# Two drums on a chlorine line: bed utilisation and lead-lag changeover

**Student:** A calcium hydroxide drum takes up chlorine until chlorine appears at its outlet. At that moment it is spent, so a second drum behind it saves no hydroxide.

**Lecturer:** Chlorine at the outlet tells you about the last layer of the bed, and "spent" is a statement about every layer. Let us define what we are comparing. Let $z$ run from the inlet, $z=0$, to the outlet, $z=L$. Let $q(z,t)$ be the chlorine bound by the solid, in moles of Cl₂ per volume of bed, and $q_s$ its saturation value. The utilisation of a drum is its mean loading when it is removed:

$$\eta=\frac1L\int_0^L\frac{q}{q_s}\,dz .$$

A spent drum has $\eta=1$.

**Student:** What sets $q_s$?

**Lecturer:** The model takes the uptake to be irreversible and to follow

$$2\,\mathrm{Cl_2}+2\,\mathrm{Ca(OH)_2}\rightarrow \mathrm{CaCl_2}+\mathrm{Ca(ClO)_2}+2\,\mathrm{H_2O}.$$

One Cl₂ uses up one formula unit of hydroxide. If a fraction $x_a$ of the hydroxide is accessible, the bulk density of hydroxide in the bed is $\rho_b$ and its molar mass is $M$, then $q_s=x_a\rho_b/M$.

## The moving zone

**Student:** Removing chlorine shrinks the gas flow. Your velocity will change along the bed.

**Lecturer:** The equation releases one H₂O for each Cl₂ removed. I take the water to leave as vapour, the gas to be ideal, and temperature and pressure to be uniform. The total molar flow is then the same at every $z$, and so is the superficial velocity $u$, the volume flow divided by the cross-section $A$ of the drum.

I also assume plug flow without axial dispersion. With void fraction $\varepsilon$ and gas concentration $c(z,t)$ of chlorine in the voids, the balance over a thin slice is

$$\varepsilon\frac{\partial c}{\partial t}+\frac{\partial q}{\partial t}+u\frac{\partial c}{\partial z}=0 .$$

The feed concentration $c_0$ and the velocity $u$ are constant.

**Student:** The solid could load up well before the gas front arrives, or well after it. Why should breakthrough of the gas say where the loading ends?

**Lecturer:** Take a formed mass-transfer zone, one that moves at speed $v$ without changing shape. Then $c$ and $q$ depend on $\xi=z-vt$ alone, and the balance becomes

$$(u-\varepsilon v)\frac{dc}{d\xi}-v\frac{dq}{d\xi}=0 .$$

Integrating gives $(u-\varepsilon v)c-vq=\text{constant}$. Ahead of the zone $c=q=0$, so the constant is zero. Behind it $c=c_0$ and $q=q_s$, hence

$$v=\frac{u c_0}{q_s+\varepsilon c_0}.$$

This speed gives $u-\varepsilon v=vq_s/c_0$. Putting that back into the integrated balance yields

$$\frac{q}{q_s}=\frac{c}{c_0}\equiv\theta .$$

Gas and solid share one profile $\theta$. The gas breaks through when the leading edge of the loading reaches the outlet.

**Student:** An edge needs a zone of finite length. Can a rate law produce one, or did you draw it by hand?

**Lecturer:** The derivation takes a finite zone as a premise. Let its length be $L_z\le L$, let its trailing edge be at $z_t$, and put $s=(z-z_t)/L_z$. Then $\theta=1$ for $s\le0$, $\theta=0$ for $s\ge1$, and $\theta$ falls strictly in between. Symmetry means

$$\theta(s)+\theta(1-s)=1 .$$

An example shows that these premises are compatible with the balance. Take the model rate law

$$\frac{\partial q}{\partial t}=k q_s\sqrt{\frac{c}{c_0}\left(1-\frac{q}{q_s}\right)} .$$

For a profile moving at speed $v$, the left side is $-(vq_s/L_z)\,d\theta/ds$. The rate law therefore requires

$$-\frac{d\theta}{ds}=\frac{kL_z}{v}\sqrt{\theta(1-\theta)} .$$

Try $\theta=\cos^2(\pi s/2)$ for $0\le s\le1$. Its derivative is

$$\frac{d\theta}{ds}=-\pi\cos\frac{\pi s}{2}\sin\frac{\pi s}{2}=-\pi\sqrt{\theta(1-\theta)},$$

so it solves the equation with $L_z=\pi v/k$. Outside the zone $\theta$ is 1 or 0, and both sides vanish. The profile is symmetric because $\cos^2(\pi s/2)+\sin^2(\pi s/2)=1$.

## One drum, stopped at first breakthrough

**Student:** Fine. The leading edge is at the outlet. How much hydroxide is left?

**Lecturer:** The zone occupies $L-L_z\le z\le L$, and everything upstream is saturated. So

$$\eta_1=\frac1L\left[(L-L_z)+L_z\int_0^1\theta(s)\,ds\right].$$

Call the integral $I$. Replacing $s$ by $1-s$ leaves its value unchanged, and symmetry gives

$$I=\int_0^1\theta(1-s)\,ds=\int_0^1[1-\theta(s)]\,ds=1-I .$$

Therefore $I=\tfrac12$, and

$$\boxed{\eta_1=1-\frac{L_z}{2L}} .$$

**Student:** You used the cosine there.

**Lecturer:** I used the symmetry. The cosine is one profile that has it. For a profile with mean loading $I$ that lacks the symmetry, the same first line gives $\eta_1=1-(1-I)L_z/L$.

**Student:** And the service time? The zone had to form near the inlet, where your constant shape does not apply.

**Lecturer:** We can count chlorine without following the formation. The drum starts free of chlorine, and none leaves before breakthrough. I assume that the zone is formed by the time its leading edge reaches the outlet. At that time the drum holds

$$A(q_s+\varepsilon c_0)\int_0^L\theta\,dz=A(q_s+\varepsilon c_0)\left(L-\frac{L_z}{2}\right).$$

The feed has supplied $Auc_0t_1$. Equating the two and using the expression for $v$,

$$t_1=\frac{L-L_z/2}{v}.$$

## Adding the lag drum

**Student:** If I keep feeding the drum after breakthrough, it will use the rest of its hydroxide. But then I send chlorine out.

**Lecturer:** You send it into the lag drum. Let that drum have length $L_g$ and the same packing and cross-section, and let the connecting pipe have no volume. The gas leaving the lead drum is then the gas that would enter the next slice of one continuous bed. The zone crosses the joint without changing shape.

The lead drum is fully used when the trailing edge reaches its outlet, $z_t=L$. The leading edge is then at $L+L_z$, a distance $L_z$ inside the lag drum. No chlorine has passed the end of the lag drum if

$$\boxed{L_g\ge L_z\quad\Rightarrow\quad \eta_{\text{lead}}=1} .$$

In the case $L_g=L_z$, the leading edge touches the lag outlet at the moment of changeover.

**Student:** Perhaps a shorter lag drum would do. Most of the chlorine sits near the back of the zone.

**Lecturer:** Test it. With $L_g<L_z$ you must stop when the leading edge reaches the lag outlet, at $L+L_g$. The trailing edge is then at $L+L_g-L_z$, still inside the lead drum. With $g=L_g/L_z$, the unused fraction of the lead drum is

$$1-\eta_{\text{lead}}=\frac{L_z}{L}\int_0^{1-g}[1-\theta(s)]\,ds .$$

The integrand is positive inside the zone, so the loss is positive for every $g<1$. The length condition is necessary as well as sufficient. For the cosine profile,

$$1-\eta_{\text{lead}}=\frac{L_z}{L}\left[\frac{1-g}{2}-\frac{\sin \pi g}{2\pi}\right].$$

At $g=0$ there is no lag drum, and the loss returns to $L_z/(2L)$. At $g=1$ it vanishes.

## What happens after the first changeover

**Student:** Now you remove the lead drum, but the lag drum is already partly loaded. You have borrowed capacity from it. The next cycle has to pay that back.

**Lecturer:** Let us follow the debt. From here on both drums have length $L\ge L_z$. I treat the changeover as instantaneous: the spent drum is removed, the former lag drum moves to the lead position, and a fresh drum free of chlorine goes behind it. The moved drum keeps its direction of flow, so its loaded end remains at the inlet.

Just before the changeover, the gas entering this drum has concentration $c_0$, because the trailing edge sits at the joint. Just after it, the drum receives the feed, again at $c_0$. The inlet condition and the profile are unchanged, so the zone continues to move at $v$ with the same shape.

In the new lead drum the trailing edge starts at $z=0$. It must travel to $z=L$, which takes

$$t_2=\frac{L}{v}.$$

At the end the leading edge is again $L_z$ inside the next drum. The state is the one we started from, moved along by one drum, so the cycle repeats.

**Student:** Where did the debt go?

**Lecturer:** It was passed on. In units of saturated bed length, each drum receives $L_z/2$ while it is the lag drum. As lead drum it receives $L$ from the feed and releases $L_z/2$ to its successor. Its final content is

$$\frac{L_z}{2}+L-\frac{L_z}{2}=L .$$

The first cycle starts with two fresh drums, so it is longer. The pair then holds the equivalent of $L+L_z/2$ at changeover, and the first changeover comes at $(L+L_z/2)/v$. After $N$ removals the elapsed feed time is

$$t_N=\frac{NL+L_z/2}{v}.$$

The term $L_z/2$ appears once. It is the loading of the drum that remains in service.

**Student:** So the gain is the ratio of two intervals?

**Lecturer:** Yes, for the repeating cycle compared with single drums replaced at first breakthrough:

$$\boxed{G=\frac{t_2}{t_1}=\frac{1}{1-L_z/(2L)}=\frac{2L}{2L-L_z}} .$$

Since $0<L_z\le L$, the gain lies above 1 and reaches 2 at $L_z=L$. It is also the ratio of chlorine fed per drum removed, since both schemes receive the same feed rate.

**Student:** You compare two drums with one. A fair opponent also gets two drums in series, and replaces both when chlorine leaves the second.

**Lecturer:** That opponent has one bed of length $2L$. Our single-bed formula gives

$$\eta_{\text{pair}}=1-\frac{L_z}{4L}.$$

This exceeds $\eta_1$ but remains below 1. Replacing both drums discards the unused half-zone in the second one. Lead-lag changeover keeps that drum in service. The added length accounts for the step from $\eta_1$ to $\eta_{\text{pair}}$, and the order of replacement for the step from $\eta_{\text{pair}}$ to 1.

**Student:** Which reading tells me when to change? If I act at the first trace of chlorine between the drums, have I lost the benefit?

**Lecturer:** In the repeating cycle, you have. The first trace appears at the joint when the leading edge is at $L$. The lead drum then has utilisation $\eta_1$, the same as a single drum at breakthrough. Full use requires waiting a further $L_z/v$, until the concentration at the joint has risen to $c_0$. During that wait the lead drum retains

$$Auc_0\int_0^{L_z/v}(1-\theta_{\text{out}})\,dt=\frac{Auc_0L_z}{2v},$$

where $\theta_{\text{out}}$ is the profile value at its outlet. Dividing by the full-drum content $Auc_0L/v$ gives $L_z/(2L)$, the fraction missing from $\eta_1$.

## Two drums on the etcher

**Student:** Put numbers on it. I want to see days between changeovers.

**Lecturer:** Take two equal drums with packed length 0.80 m and inner diameter 0.56 m. The etcher exhaust steadily delivers 7.5 × 10⁻⁵ mol/s of Cl₂ in 0.0375 mol/s of nitrogen, at 300 K and 100 kPa. The gas flows without interruption, and a day has 86400 s.

For the bed I assume a bulk density of 500 kg/m³ of hydroxide, an accessible fraction of 0.40, a void fraction of 0.40 and a symmetric zone of length 0.30 m. The results belong to this model bed. The molar mass follows from the formula mass of 74.09 amu.

The saturation loading is

$$q_s=\frac{x_a\rho_b}{M},$$

which is 2700 mol/m³. With $y$ the mole fraction of chlorine in the feed, the ideal gas law gives $c_0=yp/(RT)$, or 0.0800 mol/m³. The total molar flow $\dot n$ gives $u=\dot nRT/(pA)$, or 3.81 mm/s. The zone therefore moves at

$$v=\frac{uc_0}{q_s+\varepsilon c_0},$$

which is 9.75 mm per day.

**Student:** And the drum I would have thrown away at first breakthrough?

**Lecturer:** It has $\eta_1=1-L_z/(2L)$. Here are the schemes side by side:

| Scheme | Utilisation of removed drums | Feed time per removed drum |
|---|---:|---:|
| Single drum, stopped at first breakthrough | 0.812 | 66.7 days |
| Two in series, both replaced together | 0.906 | 74.4 days |
| Lead-lag, repeating cycle | 1 | 82.1 days |

The gain $G$ over single drums is 1.23. The feed time per removed drum is 15.4 days longer. The first lead-lag changeover comes after 97.5 days, because both drums start fresh.

**Student:** So what was I discarding?

**Lecturer:** Each drum contains 98.5 kg of hydroxide, of which the fraction $x_a$ is accessible. At first breakthrough, the accessible and still unused part is

$$\frac{L_z}{2L}\,x_a\rho_bAL=\frac{x_a\rho_bAL_z}{2},$$

or 7.39 kg per drum. The lag drum is longer than the zone, so the lead drum can use this remainder while the chlorine concentration at the lag outlet stays zero.

At the first trace of chlorine between the drums, the end of the lead drum is still only partly loaded, whereas at changeover the whole lead drum is saturated. The figure shows the loading along both drums at these two moments, for the cosine profile with $L$ = 0.80 m and $L_z$ = 0.30 m. The zone has then moved across the joint into the lag drum, and its leading edge is still short of the lag outlet at the right-hand end of the axis.

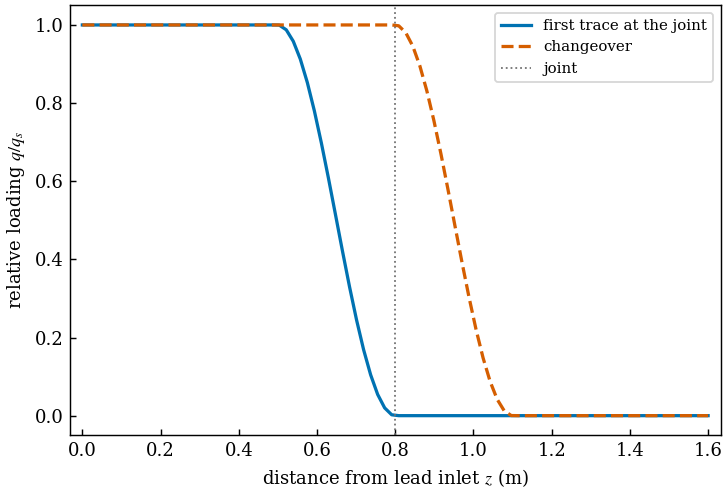

